Student: A droplet stays behind on the resist after immersion exposure, and its drying time is supposed to be t_d = ρR₀²/[2D_v c_sat(1 − RH)]. I object to the square of the radius. If the mass goes as the cube of the radius and the evaporating surface as the square, why is the lifetime not proportional to the first power?

Lecturer: That argument needs a loss per unit area that is independent of the radius, so the loss per unit area is what we have to calculate. First the conventions. The resist surface is the plane z = 0, and gas fills the space z > 0 outside the droplet. The distance from the centre of the droplet's base is r. The droplet has radius R(t), with R(0) = R₀, and mass density ρ. The vapour concentration c is a mass per unit volume of gas, and D_v is the diffusion coefficient of the vapour.

Let p_sat be the vapour pressure over a flat surface of the pure liquid at temperature T. The relative humidity RH is the partial pressure of the vapour far from the droplet divided by p_sat, and we take 0 ≤ RH < 1. For an ideal vapour of molecular mass m_w, with k_B the Boltzmann constant, the saturation concentration, the distant concentration and their difference are

c_sat = m_w p_sat/(k_B T),   c_∞ = RH·c_sat,   Δc = c_sat(1 − RH).   (1)

Student: And what do you assume about the droplet and the gas?

Lecturer: Six premises.

P1. The droplet is a hemisphere of constant density at every instant. Its contact angle stays at 90°, its centre stays in place, and its contact line recedes freely.

P2. Liquid, resist and gas are held at one constant temperature T.

P3. The gas is at rest and unbounded above the plane. The vapour is a dilute ideal component of it and moves by Fick's law, with mass flux −D_v∇c and constant D_v. Far away, c tends to c_∞.

P4. At the liquid surface c = c_sat, with no shift from curvature, dissolved matter or a finite rate of transfer across the surface.

P5. In the vapour problem and in the mass balance of the droplet, the resist counts as impermeable.

P6. The vapour is quasi-steady. At each instant its field is the steady one for the present radius, and changes in the mass of vapour stored in the gas are left out of the balance.

Student: P6 assumes a steady state around something that disappears, and P5 seals a resist whose water uptake you mean to discuss. I want to see the size of what those two leave out.

Lecturer: Once we have the solution, we will calculate the terms that P6 drops and the uptake of water beneath the droplet. Conservation of vapour mass, combined with Fick's law, gives the diffusion equation

∂c/∂t = D_v∇²c.   (2)

Under P6 this becomes ∇²c = 0. There are three boundary conditions: c = c_sat on the hemisphere r = R by P4, ∂c/∂z = 0 on the dry part of the plane by P5, and c → c_∞ at large r by P3.

Try a function of r alone. Laplace's equation then reads

(1/r²) d/dr (r² dc/dr) = 0.

So r² dc/dr is a constant, and c = A + B/r. The condition at infinity gives A = c_∞, and the condition on the hemisphere gives B = RΔc. Hence

c(r) = c_∞ + Δc·R/r.   (3)

Student: That is the field of a free sphere. The wafer blocks half of space, so what entitles you to spherical symmetry?

Lecturer: Test the remaining boundary condition. For a function of r, ∂c/∂z = (dc/dr)(z/r), which vanishes at z = 0. The vapour flows along the plane and does not cross it, so (3) satisfies all three conditions.

Student: That makes it one solution. There might be another, with more evaporation near the rim.

Lecturer: Suppose there are two and take their difference. It obeys Laplace's equation, vanishes on the hemisphere and at infinity, and has zero normal derivative on the plane. By the reflection principle, its even continuation to z < 0 obeys Laplace's equation everywhere outside the complete sphere. That function is zero on the sphere and tends to zero at infinity, so by the maximum principle it is zero throughout. The two solutions coincide.

The contact angle has entered here. At a right angle the droplet and its mirror image form a sphere, and the liquid surface is a surface of constant r.

Now apply Fick's law at r = R. Since dc/dr = −Δc·R/r², the outward mass flux is

j = −D_v (dc/dr) at r = R, that is, j = D_vΔc/R.   (4)

It has the same value at the top and at the rim. Multiplying by the curved area 2πR² gives the mass lost per unit time,

J = 2πR²j = 2πD_v RΔc.   (5)

Student: So the loss per unit area goes as 1/R. Why should a square micrometre of surface know the size of the droplet?

Lecturer: Because the gradient drives the flux, and the droplet sets the length over which the concentration falls. By (3), half of the drop Δc occurs between r = R and r = 2R. Halve the radius and the same drop takes place over half the distance, which doubles the flux. The total loss is therefore proportional to R, and a mass proportional to R³ divided by a loss proportional to R gives a time proportional to R².

For the coefficient we need the mass balance. By P1 the mass is m = (2/3)πρR³, and by P5 and P6 its rate of change is −J:

dm/dt = 2πρR² dR/dt = −2πD_v RΔc.

Divide by 2πρR and define the dimensionless ratio ε = Δc/ρ. Then

R dR/dt = −εD_v.   (6)

The left side is half the time derivative of R², and the right side is constant. Integrating from R = R₀ at t = 0 gives

R² = R₀² − 2εD_v t.   (7)

The droplet is gone when R = 0. Solving for that time and inserting Δc from (1), we obtain

t_d = R₀²/(2εD_v) = ρR₀²/[2D_v c_sat(1 − RH)].   (8)

In terms of t_d, the radius and the mass are

R = R₀(1 − t/t_d)^(1/2),   m = m₀(1 − t/t_d)^(3/2),   (9)

where m₀ = (2/3)πρR₀³ is the initial mass.

Student: I distrust the 2 in the denominator. A hemisphere has half the surface of a sphere. Should that not make it dry more slowly?

Lecturer: It also has half the mass. For a free sphere both sides of the mass balance double, so (6) and (8) are unchanged. The 2 comes from integrating R dR to R²/2.

Student: But if I divide the initial mass by the initial loss rate J₀, I get m₀/J₀ = ρR₀²/(3D_vΔc), with a 3.

Lecturer: That is the time the droplet would take if it kept its initial rate. By (5) the rate falls in proportion to the radius, so the drying takes longer. Comparison with (8) gives t_d = (3/2)m₀/J₀.

The mass curve bends above the straight line of constant loss rate J₀ when we plot (9) against t/t_d, a form that holds for any initial radius and humidity. The line reaches zero at t = m₀/J₀, two thirds of the way through the drying, when the droplet still has 19 percent of its mass. The radius, by contrast, falls slowly at first and ever more steeply toward the end.

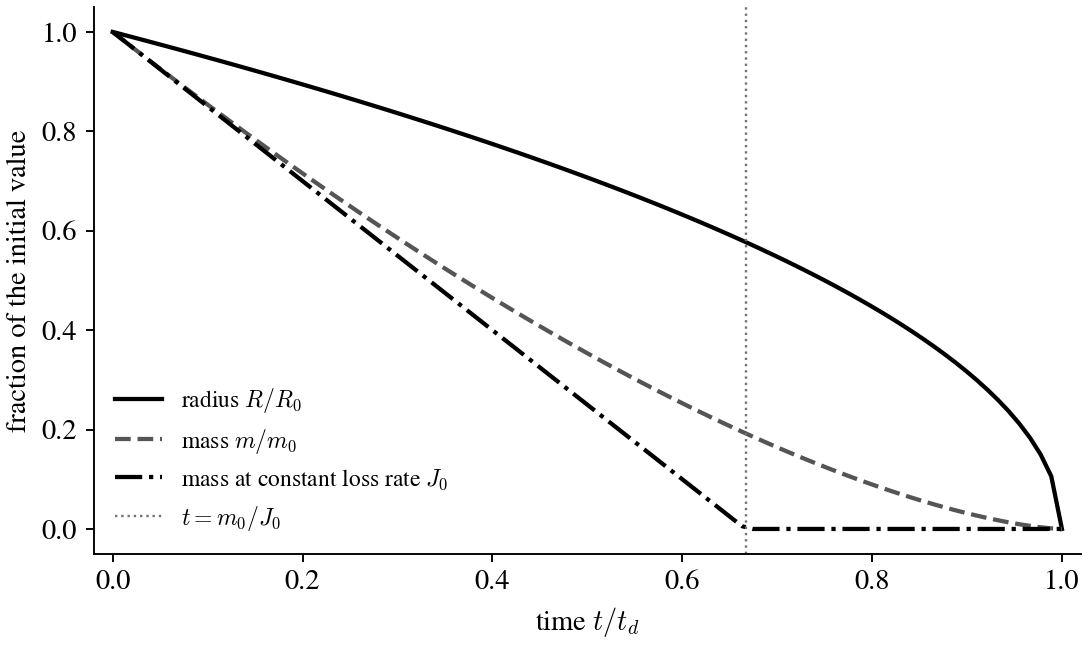

Student: Then back to P6. Equation (6) makes the speed of the surface, εD_v/R, grow without limit as the droplet vanishes. How can the vapour keep up?

Lecturer: Compare two times. Diffusion over a distance R takes a time of order R²/D_v. The radius changes on the time scale R/|dR/dt|, which by (6) is R²/(εD_v). Both shrink as R², and their ratio is ε at every stage.

We can also evaluate the term that P6 drops from (2). Insert the field (3) with the moving radius. Its time derivative is

∂c/∂t = (Δc/r) dR/dt = −εD_vΔc/(Rr).

The right side of (2) consists of two terms that cancel each other, D_v d²c/dr² = 2D_vΔc·R/r³ and (2D_v/r) dc/dr = −2D_vΔc·R/r³. The magnitude of the dropped term, divided by that of either retained term, is

|∂c/∂t| / (2D_vΔc·R/r³) = εr²/(2R²).   (10)

At the surface this is ε/2. It reaches 1/2 at r = R/√ε, where by (3) the excess concentration has already fallen to √ε·Δc.

P6 also leaves out the vapour that fills the space vacated by the liquid. Each unit of vacated volume releases a mass ρ and retains a mass c_sat, so the retained fraction is c_sat/ρ. Since ε ≤ c_sat/ρ, the single condition c_sat ≪ ρ makes both this fraction and the ratio (10) near the droplet small.

Student: You still start with the vapour cloud in place. If the droplet is left in air of uniform humidity, it has to build that cloud first.

Lecturer: We can solve for the build-up around a hemisphere held at the fixed radius R₀, with c = c_∞ everywhere in the gas at t = 0. Put u = r(c − c_∞). For a function of r and t we have ∇²c = (1/r) ∂²u/∂r², so (2) becomes

∂u/∂t = D_v ∂²u/∂r²,

with u = R₀Δc at r = R₀, and u = 0 both initially and far away. Look for a solution that depends on the single variable y = (r − R₀)/[2√(D_v t)]. With primes for derivatives with respect to y, the equation becomes u″ + 2yu′ = 0, so u′ is proportional to exp(−y²). The conditions select u = R₀Δc·erfc(y). Here erfc(y) is 2/√π times the integral of exp(−v²) over v from y to infinity; it equals 1 at y = 0 and has slope −2/√π there. Thus

c = c_∞ + Δc (R₀/r) erfc[(r − R₀)/(2√(D_v t))].   (11)

Differentiating both the factor R₀/r and the error function at r = R₀ gives the surface flux

j(t) = (D_vΔc/R₀)[1 + R₀/√(πD_v t)].   (12)

The first term is the steady flux (4), and the second is the transient excess over it, which decays as 1/√t. The integral of 1/√t from 0 to t_d is 2√t_d. Over a time t_d, the extra mass lost through the second term, divided by the mass lost through the first, is therefore

δ = 2R₀/√(πD_v t_d) = √(8ε/π),   (13)

where the last step uses D_v t_d = R₀²/(2ε) from (8). This measure of the start-up, taken at fixed radius, is independent of R₀ and is small when √ε is small.

Student: Next, P2 and P4. Evaporation needs heat, and the surface is curved. If either effect moves the surface concentration away from c_sat, have you not removed it by decree?

Lecturer: Yes, (8) is a statement about a droplet whose surface is held at c_sat. We can derive how sensitive it is to that premise. Let the surface concentration be (1 − f)c_sat, with f uniform and constant, and keep everything else. The steps from (3) to (8) go through with Δc replaced by c_sat(1 − RH − f). For f < 1 − RH the drying time becomes t_f, with

t_f/t_d = (1 − RH)/(1 − RH − f).   (14)

To first order in f, the relative change is f/(1 − RH). A shift of the surface concentration must therefore be small compared with 1 − RH for (8) to stand, and that requirement tightens as the humidity rises.

Student: Suppose I accept the drying time. What does it have to do with a watermark? The rim of the droplet leaves its starting position at once, so the resist is not wet for a time t_d everywhere.

Lecturer: By a watermark we will mean two traces of the droplet: the water that has entered the resist beneath it, and the nonvolatile matter that it leaves behind. Both depend on the local wetting time. A point of the resist at distance s ≤ R₀ from the centre is covered as long as R(t) > s. Setting R = s in (9) gives its wetting time,

τ(s) = t_d(1 − s²/R₀²).   (15)

The centre is wet for the whole of t_d and the original rim for no time at all. To average over the initial footprint, put v = s²/R₀², so that the area element 2πs ds becomes πR₀² dv. The mean of τ is then t_d times the integral of 1 − v from 0 to 1, which is t_d/2.

Student: A time is still not an amount of water.

Lecturer: For an amount we need a premise about the resist.

P7. The resist is a half-space in which water diffuses perpendicular to the surface with a constant coefficient D_r. Its initial water concentration is uniform. While liquid covers a point of the surface, the concentration there is raised by a constant Δw, a mass per unit volume.

This is the one-dimensional problem that we solved for u, with D_r in place of D_v. At depth ζ under a covered point, the added concentration is

w = Δw·erfc[ζ/(2√(D_r t))].

The inward flux at the surface is −D_r ∂w/∂ζ at ζ = 0, which equals Δw√(D_r/(πt)). Integrating it over the wetting time gives the mass per unit area that has entered by the moment the contact line passes,

q = 2Δw√(D_r τ/π).   (16)

With (15), the profile across the footprint is

q(s) = q₀√(1 − s²/R₀²),   q₀ = 2Δw√(D_r t_d/π).   (17)

So the drying time fixes both the central uptake q₀ and the diffusion depth √(D_r t_d). The total uptake Q is πR₀²q₀ times the integral of √(1 − v) from 0 to 1. That integral is 2/3, so Q = (2/3)πR₀²q₀.

Student: And now liquid crosses the plane that P5 sealed.

Lecturer: Compare that loss with the mass of the droplet. Dividing Q by m₀ and using (8) for t_d gives

Q/m₀ = q₀/(ρR₀) = (Δw/ρ)√[2D_r/(πεD_v)].   (18)

The initial radius cancels. Leaving the uptake out of the droplet's mass balance is consistent when this ratio is much less than 1.

Student: That covers the absorbed water. But a pure liquid evaporates completely, so where does a residue come from?

Lecturer: From matter that the droplet takes out of the resist, for which we need one more premise.

P8. The droplet starts free of solute. A nonvolatile solute enters it from the resist at a constant mass flux k per unit wetted area, and stays dissolved until its local concentration reaches a threshold b*, where it begins to deposit. Neither the solute nor the deposit alters P1 to P7.

By (9) the wetted area is πR² = πR₀²x, where x = 1 − t/t_d runs from 1 down to 0. The leached mass M obeys dM/dt = kπR₀²x. Since dt = −t_d dx, integration from the start gives

M = (π/2) kR₀² t_d (1 − x²).   (19)

None of it evaporates, so the residue at the end is the value at x = 0,

M_d = (π/2) kR₀² t_d = πkρR₀⁴/[4D_v c_sat(1 − RH)].   (20)

This equals the flux k times the initial footprint times the mean wetting time t_d/2, as (15) requires. Two powers of R₀ come from the footprint and two from the drying time, so doubling the radius multiplies the residue by 16.

Student: Does the deposit form throughout the drying, or at the end?

Lecturer: We can find the latest time at which it starts. As long as nothing has deposited, the mean solute concentration b is M divided by the droplet volume (2/3)πR₀³x^(3/2):

b = b₁(1 − x²)/x^(3/2),   b₁ = 3k t_d/(4R₀).   (21)

As x falls from 1 to 0, the numerator rises from zero and the denominator falls to zero. So b increases steadily from zero without bound, and there is a single value x* between 0 and 1 for which

b₁(1 − x*²) = b*·x*^(3/2).   (22)

Student: That treats the droplet as well mixed, and you have not assumed that it is.

Lecturer: The bound does not need mixing. The largest local concentration is at least as great as the mean, so it reaches b* no later than the mean does. Deposition therefore begins no later than t* = t_d(1 − x*), when the radius is no smaller than R* = R₀√x*.

Student: Then put in numbers, including the quantities that are supposed to be small.

Lecturer: Take a water droplet of radius R₀ = 20 µm at 25 °C, that is T = 298.15 K, in air of 80 percent relative humidity, with a molecular mass m_w = 18 amu. We describe it by a model liquid with an assumed density ρ = 1000 kg/m³, an assumed saturation pressure p_sat = 3000 Pa and an assumed vapour diffusion coefficient D_v = 2.5 × 10⁻⁵ m²/s. For a model resist we assume D_r = 1 × 10⁻¹⁵ m²/s, Δw = 20 kg/m³, k = 1 × 10⁻⁸ kg/(m² s) and b* = 1 kg/m³. All the results belong to this model.

Equation (1) gives c_sat = 0.0218 kg/m³ and Δc = 0.00436 kg/m³, so ε = 4.36 × 10⁻⁶. The droplet starts with a mass m₀ = 1.68 × 10⁻¹¹ kg and, by (5), loses it at an initial rate J₀ = 1.37 × 10⁻¹¹ kg/s. Equation (8) gives the drying time

t_d = 1.84 s.

The quantities that test P6 are c_sat/ρ = 2.18 × 10⁻⁵ and the start-up measure δ = 0.333 percent. The uptake beneath the droplet, which P5 leaves out of the mass balance, is measured by Q/m₀ = 4.84 × 10⁻⁵. All three are below one percent. For the sensitivity to P2 and P4, an assumed lowering of the surface concentration by f = 2 percent would, by (14), lengthen the drying time by 11 percent, to 2.04 s.

Student: And with the surface at c_sat, what mark does this droplet leave?

Lecturer: The centre of the footprint is wet for 1.84 s, and the footprint on average for 0.918 s. At the centre the diffusion depth is √(D_r t_d) = 42.9 nm, and by (17) the resist takes up q₀ = 9.67 × 10⁻⁷ kg/m² of water. Equation (21) gives b₁ = 6.89 × 10⁻⁴ kg/m³, and the root of (22) is x* = 0.00780. Deposition therefore begins at least 0.014 s before the end, at a radius of at least 1.8 µm to two figures. When the droplet vanishes at t_d = 1.84 s, it leaves, by (20), a residue of 1.15 × 10⁻¹⁷ kg.